**Bit-line coupling inferred from two data patterns and checked with a third**

**Problem.** An embedded-DRAM block has short, open bit lines. One word line connects a cell of capacitance Cs to every bit line of the block at the same time. The reference lines lie in another block and stay at the precharge voltage. Each cell is written to an offset +u or −u from precharge. Signals are read at the centre of the block after charge sharing and before the sense amplifiers switch. A signal is the bit-line voltage minus the reference voltage, counted positive when it has the sign of the stored offset.

The following values are made for the exercise and rounded as data are:

- Cell: Cs = 18 ± 0.5 fF; u = 0.5 V, taken as exact.
- All cells alike: V_s = 301 mV.
- Centre cell opposite to all others: V_w = 206 mV.
- Signs alternating from line to line: V_a = 215 mV.

Each signal has a standard uncertainty σ = 2 mV, which includes rounding. The errors of the signals and of Cs are independent. Find the grounded bit-line capacitance Cb and the capacitance Cc between adjacent bit lines from V_s and V_w, then use V_a as a check.

**Model.** The block is represented by an infinite array of identical lines with coupling between nearest neighbours alone. Capacitances are linear, charge sharing is complete, and leakage and word-line coupling are left out. Let vᵢ be the deviation of line i from precharge, sᵢ = ±1 the sign of its stored offset, and T = Cs + Cb. Before access the lines are at equal voltage, so the coupling capacitors hold no charge. Charge conservation on each floating line gives

T vᵢ + Cc(2vᵢ − vᵢ₋₁ − vᵢ₊₁) = Cs u sᵢ.

Let Gₙ be the bounded response at distance n to a unit charge on one line. Away from the source, Gₙ = G₀λ^|n| with 0 < λ < 1 and

Cc(1 + λ²) = (T + 2Cc)λ,
λ = [T + 2Cc − √(T(T + 4Cc))]/(2Cc).

At the source, (T + 2Cc − 2Ccλ)G₀ = 1, hence

G₀ = 1/√(T(T + 4Cc)).

Equal unit charges on all lines produce equal voltages 1/T, so the sum of all Gₙ is 1/T.

**Worst pattern.** The signal on line 0 is

s₀v₀ = Cs u [G₀ + Σ_(j≠0) s₀sⱼGⱼ].

Every Gⱼ is positive, so the sum is least when every other cell is opposite to cell 0. The other lines then contribute −(1/T − G₀) to the bracket, and

V_w = Cs u [2/√(T(T + 4Cc)) − 1/T].

For equal cells, V_s = Cs u/T. For alternating cells, vᵢ₋₁ = vᵢ₊₁ = −vᵢ, so V_a = Cs u/(T + 4Cc).

**Inversion.** Define κ = Cc/T and S = V_s + V_w. The ratio of the first two signals gives

V_w/V_s = 2/√(1 + 4κ) − 1,
κ = V_s²/S² − 1/4.

With T = Cs u/V_s, the capacitances are

Cb = Cs(u/V_s − 1),
Cc = κT = Cs u [V_s/S² − 1/(4V_s)].

The data give T = 29.9 fF, κ = 0.1025, Cb = 11.9 fF and Cc = 3.06 fF. The inferred Cb is smaller than Cs.

**Errors.** To first order in the errors, the derivatives of Cc are

∂Cc/∂V_s = Cs u [(V_w − V_s)/S³ + 1/(4V_s²)],
∂Cc/∂V_w = −2Cs u V_s/S³,
∂Cc/∂Cs = Cc/Cs.

Multiplied by the respective standard uncertainties, they contribute these magnitudes to the uncertainty of Cc:

- from V_s: 0.037 fF
- from V_w: 0.083 fF
- from Cs: 0.085 fF

Their root sum of squares is σ(Cc) = 0.12 fF. Similarly,

σ(Cb)² = (u/V_s − 1)²σ(Cs)² + (Cs u/V_s²)²σ²,

which gives σ(Cb) = 0.4 fF. The ratio κ, as inferred from the two signals, does not depend on the values of Cs and u. Its derivatives with respect to V_s and V_w are 2V_sV_w/S³ and −2V_s²/S³, so

σ(κ) = 2V_sσ√(V_s² + V_w²)/S³ = 0.0034.

**Check with the third pattern.** Eliminating κ predicts

V_a = V_s/(1 + 4κ) = S²/(4V_s) = 213.5 mV.

The derivatives of this prediction are S(V_s − V_w)/(4V_s²) with respect to V_s and S/(2V_s) with respect to V_w. Its standard uncertainty is therefore 1.7 mV. The reading differs from the prediction by 1.5 mV. Adding the variance of the reading gives a standard uncertainty of 2.6 mV for this difference. The discrepancy is smaller than that, so the third pattern is consistent with the model.

**Result.** Cb = 11.9 ± 0.4 fF and Cc = 3.06 ± 0.12 fF. Relative to equal cells, the worst pattern costs V_s − V_w = 95 mV. Setting V_w = 0 gives √(1 + 4κ) = 2, or Cc = 3T/4. At the inferred T this is 22.4 fF, which is 7.3 times the inferred coupling.

The signal at the centre of the block is plotted against Cc for the three patterns, with T = 29.9 fF, Cs = 18 fF and u = 0.5 V held fixed; the points are the readings V_w and V_a, placed at the inferred Cc. Equal cells give a signal independent of the coupling, and alternating cells give one that falls but stays positive. With the centre cell opposite to all others, the signal falls below both and changes sign at Cc = 3T/4.

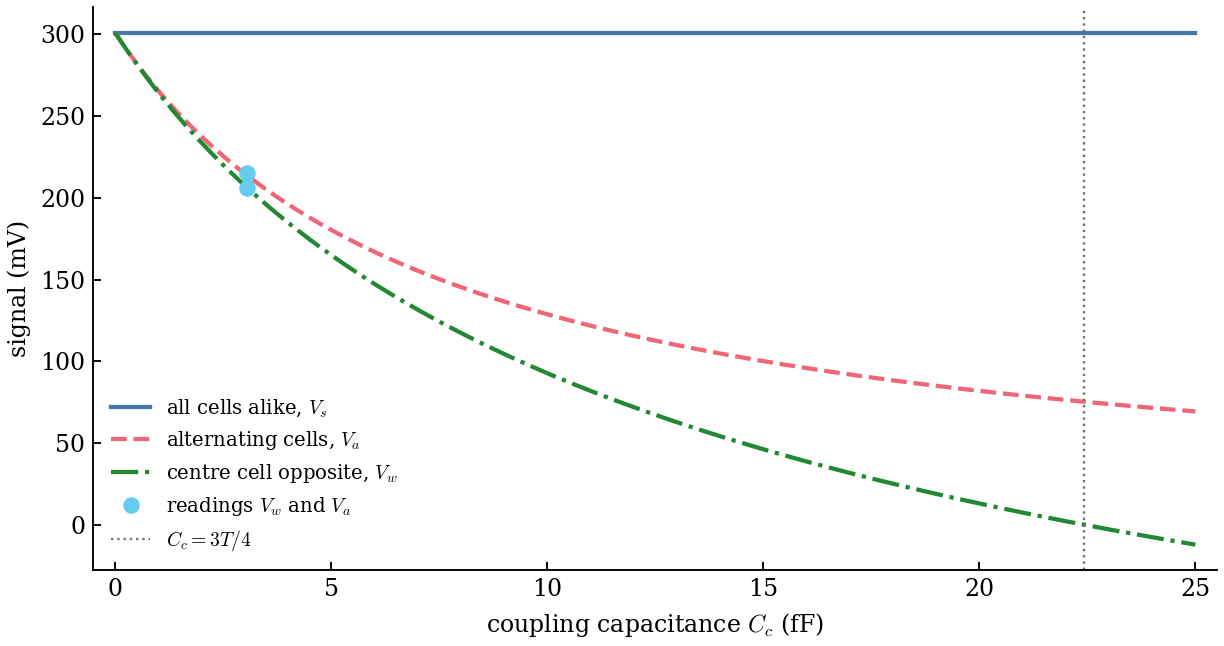

